Photon-assisted hopping and super Bloch oscillations

1. Premises and conventions

An atom of mass M moves along the upward vertical X in a lattice potential V of period a, with gravitational acceleration g. The lattice is shaken with displacement s(t) = s₀ cos(ωt − φ):

H_lab = P²/(2M) + V(X − s(t)) + MgX.

Pass to the lattice frame, x = X − s(t), and write the wave function as exp[i(Mṡx + γ(t))/ħ] χ(x,t), with ṡ = ds/dt. The terms in ṡ ∂χ/∂x from the time derivative and from the kinetic energy cancel. The choice dγ/dt = Mṡ²/2 − Mgs removes the potential terms independent of x. Then χ evolves with

H_x = p²/(2M) + V(x) + [F₀ − Mω²s₀ cos(ωt − φ)] x,  F₀ = Mg.  (1)

The atom feels a dc force −F₀ and an ac inertial force. All positions below refer to the lattice frame.

The model rests on three premises.

P1. The atoms are independent, the evolution is unitary and the lattice is infinite.

P2. The motion is confined to one band with orthonormal site states |l⟩, in which position is diagonal: x = aN, N = Σ_l l |l⟩⟨l|.

P3. Hopping joins nearest neighbours, with matrix element −J and J > 0. The on-site energy of the untilted lattice is zero.

Define the unitary shift T = Σ_l |l+1⟩⟨l|. It obeys [N,T] = T and [N,T†] = −T†. Under P1–P3, (1) becomes

H(t) = −J(T + T†) + Δ(t)N,
Δ(t) = ħω_B − Kħω cos(ωt − φ).  (2)

The Bloch frequency ω_B and the dimensionless ac strength K are

ω_B = F₀a/ħ,  K = Mωs₀a/ħ.

The letter J with an index and an argument, J_m(z), denotes the Bessel function of the first kind. Its generating function is

exp(iz sin u) = Σ_m J_m(z) exp(imu),  (3)

with m running over all integers. Parseval's theorem applied to (3) gives Σ_m J_m(z)² = 1 for real z.

2. The static ladder

For amplitudes ψ_l = ⟨l|ψ⟩ the Schrödinger equation reads

iħ dψ_l/dt = −J(ψ_(l+1) + ψ_(l−1)) + lΔ(t)ψ_l.  (4)

Set K = 0 and try ψ_l = J_(l−j)(z), with integer j and z = 2J/(ħω_B). The recurrence J_(m+1)(z) + J_(m−1)(z) = (2m/z)J_m(z) turns the hopping term into −(l − j)ħω_B ψ_l. Adding the tilt term lħω_B ψ_l leaves the eigenvalue

E_j = jħω_B.

This is the Wannier–Stark ladder: equally spaced levels, with state j localized around site j.

3. Propagator of the driven lattice

Remove the tilt by the gauge transformation

ψ_l = exp(−ilθ(t)) c_l,  θ(t) = ω_B t − K sin(ωt − φ).  (5)

Since ħ dθ/dt = Δ, the derivative of the phase cancels the last term of (4):

iħ dc_l/dt = −J[exp(−iθ) c_(l+1) + exp(iθ) c_(l−1)].

The amplitudes c_l therefore evolve with

H′(t) = −J[exp(iθ)T + exp(−iθ)T†].

T commutes with T† = T⁻¹, so the operators H′ at different times commute. The time-ordered exponential reduces to an ordinary one:

U(t) = exp[i(ZT + Z*T†)],  Z(t) = (J/ħ) ∫₀ᵗ exp(iθ(t′)) dt′.  (6)

The single complex function Z(t) fixes the dynamics.

To find the position, use [N,Tᵐ] = mTᵐ. For a function of T this gives [N,U] = T dU/dT = i(ZT − Z*T†)U, and so

U†NU = N + i(ZT − Z*T†).  (7)

N commutes with the gauge factor in (5), so (7) gives the position in either gauge.

Take an initial packet ψ_l(0) = f_l exp(ik₀al), with f_l ≥ 0, Σ f_l² = 1 and finite width. Because θ(0) = K sin φ,

c_l(0) = f_l exp(iκl),  κ = k₀a + K sin φ.

Hence ⟨T⟩ = Σ_l c*_(l+1) c_l = C exp(−iκ), where

C = Σ_l f_l f_(l+1) = 1 − (1/2) Σ_l (f_(l+1) − f_l)².

C lies between 0 and 1 and tends to 1 for a slowly varying envelope. The mean of (7) gives the displacement of the centre:

D(t) = ⟨x⟩(t) − ⟨x⟩(0) = −2aC Im[Z(t) exp(−iκ)].  (8)

An atom started on the single site l = 0 has C = 0, and its centre stays fixed. Operator (7) maps |0⟩ to i(Z|1⟩ − Z*|−1⟩), of squared norm 2|Z|². Its rms width is therefore

w(t) = √2 a |Z(t)|.  (9)

4. The resonant term

Apply (3) with z = K and u = φ − ωt:

exp(iθ) = Σ_m J_m(K) exp(imφ) exp(iΩ_m t),  Ω_m = ω_B − mω.  (10)

Term m describes a hop one site up the tilt with absorption of m drive quanta, leaving an energy mismatch ħΩ_m. The series converges uniformly in t and can be integrated term by term:

Z(t) = (J/ħ) Σ_m J_m(K) exp(imφ) [exp(iΩ_m t) − 1]/(iΩ_m).  (11)

If Ω_m = 0, the last fraction is replaced by its limit t.

Now let the tilt lie near n drive quanta, with integer n ≥ 1:

F₀a = nħω + ħδ,  |δ| ≤ ω/2.

Then Ω_m = δ + (n − m)ω. Split Z = Z_s + R, where the slow part Z_s is the term m = n:

Z_s(t) = (J_eff/ħ) [exp(iδt) − 1]/(iδ),

J_eff = J J_n(K) exp(inφ).  (12)

J_eff is the photon-assisted hopping amplitude. Its phase refers to the hop l → l + 1 and to the drive convention of (2).

To bound the remainder R, note that each bracket in (11) has modulus at most 2. Put η = δ/ω and q = n − m. The Cauchy–Schwarz inequality and Σ J_m(K)² = 1 give

|R| ≤ (2J/ħ) Σ_(m≠n) |J_m(K)|/|Ω_m| ≤ [2J/(ħω)] √[Σ_(q≠0) (q + η)⁻²].

Each pair of terms q and −q is even and convex in η, so the sum is largest at |η| = 1/2. There it equals

Σ_(q≥1) [(q − 1/2)⁻² + (q + 1/2)⁻²] = π²/2 + (π²/2 − 4) = π² − 4.

Thus at all times

|R(t)| ≤ bJ/(ħω),  b = 2√(π² − 4) = 4.85.  (13)

Let U_s be (6) with Z replaced by Z_s. Then U = U_s exp[i(RT + R*T†)]. The exponent of the last factor has norm at most 2|R|, so ‖U − U_s‖ ≤ 2bJ/(ħω). In the high-frequency limit J ≪ ħω, U_s therefore describes the state with a small error that does not accumulate in time.

U_s is generated by −[J_eff exp(iδt)T + h.c.], where h.c. is the Hermitian conjugate. Reversing the step (5), with δt in place of θ, makes this generator static:

H_eff = −(J_eff T + J_eff* T†) + ħδN.  (14)

The driven lattice acts as an undriven one with hopping J_eff and residual tilt ħδ per site.

5. On resonance the ladder becomes a band

Set δ = 0 and let τ = 2π/ω. Every Ω_m with m ≠ n is a nonzero multiple of ω, so R vanishes at multiples of τ. Hence, for any ratio J/(ħω),

U(τ) = exp(−iH_eff τ/ħ).

Also θ(τ) − θ(0) = 2πn, so the gauge factor is the same at both ends of the period. The one-period propagator of H(t) is then unitarily equivalent to U(τ). Write its eigenvalues as exp(−iετ/ħ); this defines the quasienergies ε modulo ħω.

On a plane wave c_l = exp(ikal), T has the eigenvalue exp(−ika). Equation (14) gives

ε(k) = −2J J_n(K) cos(ka − nφ),

a band of width

W = 4J |J_n(K)|.  (15)

At K = 0, J_n(0) = 0 and the band is flat: all ladder levels E_j = jnħω coincide modulo ħω. The drive broadens this degenerate level into the band (15), whose copies remain separate if W < ħω. At a zero of J_n(K) the band is flat again, and every state returns after one period.

At multiples of τ, Z = J_eff t/ħ. Equations (8) and (9) give a uniform drift of a packet and a ballistic spreading from a single site:

D = (2aCJ/ħ) J_n(K) sin(κ − nφ) t,
w = √2 a (J/ħ) |J_n(K)| t.  (16)

6. Off resonance: super Bloch oscillations

For δ ≠ 0 insert Z_s into (8). With β = nφ − κ and the identity Im(y/i) = −Re y, the slow displacement is

D_s(t) = [2aCJ J_n(K)/(ħδ)] [cos(δt + β) − cos β].  (17)

The centre oscillates at angular frequency |δ|. Its amplitude, half of the peak-to-peak excursion, is

A = 2aCJ |J_n(K)|/(ħ|δ|).  (18)

For a broad packet, C → 1, this is 2aJ|J_n(K)|/(ħ|δ|) = aW/(2ħ|δ|). The motion is the Bloch oscillation of the band (15) in the residual tilt of (14), called a super Bloch oscillation. The drive phase φ enters through β and leaves A unchanged.

By (8) and (13), the omitted fast motion obeys

|D − D_s| ≤ 2abCJ/(ħω) = A b|δ|/(ω|J_n(K)|).  (19)

The slow oscillation thus dominates the displacement when |δ| ≪ ω|J_n(K)|, whatever the value of J.

Without the drive, (11) reduces to its term m = 0. The same steps give the ordinary Bloch amplitude A_B = 2aCJ/(ħω_B), so

A/A_B = |J_n(K)| ω_B/|δ|.  (20)

7. Shaking at harmonics of the Bloch frequency

The resonances found so far lie at ω = ω_B/n. They include the first harmonic, ω = ω_B. At a higher harmonic, ω = rω_B with integer r ≥ 2, the frequencies Ω_m = (1 − mr)ω_B are all nonzero multiples of ω_B. Then Z vanishes after each Bloch period 2π/ω_B, and nearest-neighbour hopping gives no net transport.

Extend P3 by a hop over r sites, −J′(Tʳ + h.c.), with real J′. The transformation (5) multiplies Tʳ by exp(irθ). All terms of H′ still commute, so this hop contributes a separate factor to U. By (3),

exp(irθ) = Σ_m J_m(rK) exp(imφ) exp[i(rω_B − mω)t].

At ω = rω_B the term m = 1 is static, and the others integrate to zero over a Bloch period. Over that period the evolution is generated by −J′J_1(rK)[exp(iφ)Tʳ + h.c.]. Its band and width are

ε′(k) = −2J′ J_1(rK) cos(rka − φ),  W′ = 4|J′ J_1(rK)|.  (21)

8. Illustration: strontium in a shaken vertical lattice

Take ⁸⁸Sr atoms with M = 87.906 amu, a = 266 nm and g = 9.81 m/s². Then ω_B/2π = 574.9 Hz. Assume J/h = 50 Hz, with h = 2πħ; the widths and amplitudes below belong to this model. Hold K = 1.2 by adjusting s₀ to the drive frequency.

First harmonic, ω = ω_B and n = 1. The shaking amplitude is s₀ = 0.902 μm, and J_1(K) = 0.498. Equation (12) gives |J_eff|/h = 24.9 Hz. The ladder broadens to a band of width W/h = 99.7 Hz, smaller than the drive frequency. By (16), an atom started on one site spreads at 58.9 μm/s.

Second harmonic, ω = 2ω_B. Here s₀ = 0.451 μm, and J gives no net transport. With an assumed second-neighbour hopping J′/h = 0.5 Hz, included for this case alone, (21) gives W′/h = 1.04 Hz.

Detuned first harmonic, ω = ω_B − δ with δ/2π = 0.5 Hz. Take a packet f_l ∝ exp(−l²/(4σ²)) with σ = 5, for which C = 0.995. Without shaking it oscillates with amplitude A_B = 46.0 nm. With shaking, (17) and (18) give a period of 2 s and an amplitude A = 26.4 μm, or 99.2 lattice spacings. By (19) the fast motion adds at most 0.223 μm, less than one per cent of A. By (20) the drive enlarges the oscillation by a factor of 573.

A detuned packet first follows the resonant drift and then turns back, with an amplitude and a period that both double when δ is halved. The figure shows the drift (16) and the slow displacement (17) for δ/2π = 0.25, 0.5 and 1 Hz, at fixed n = 1, K = 1.2, J/h = 50 Hz and σ = 5. The initial phase is chosen as β = −π/2, so that D_s = A sin δt and all curves start with the same velocity Aδ = 82.9 μm/s.

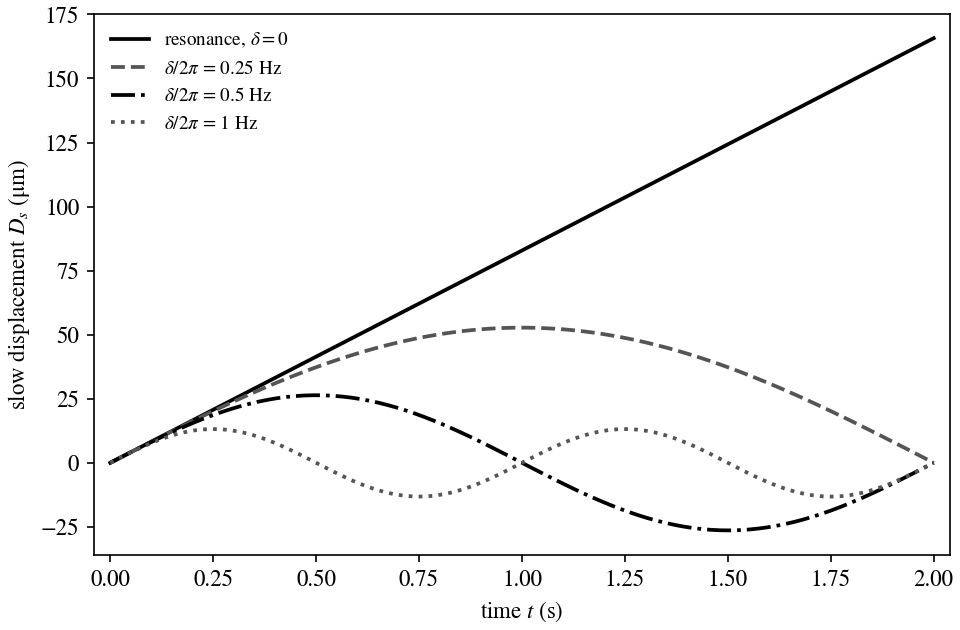

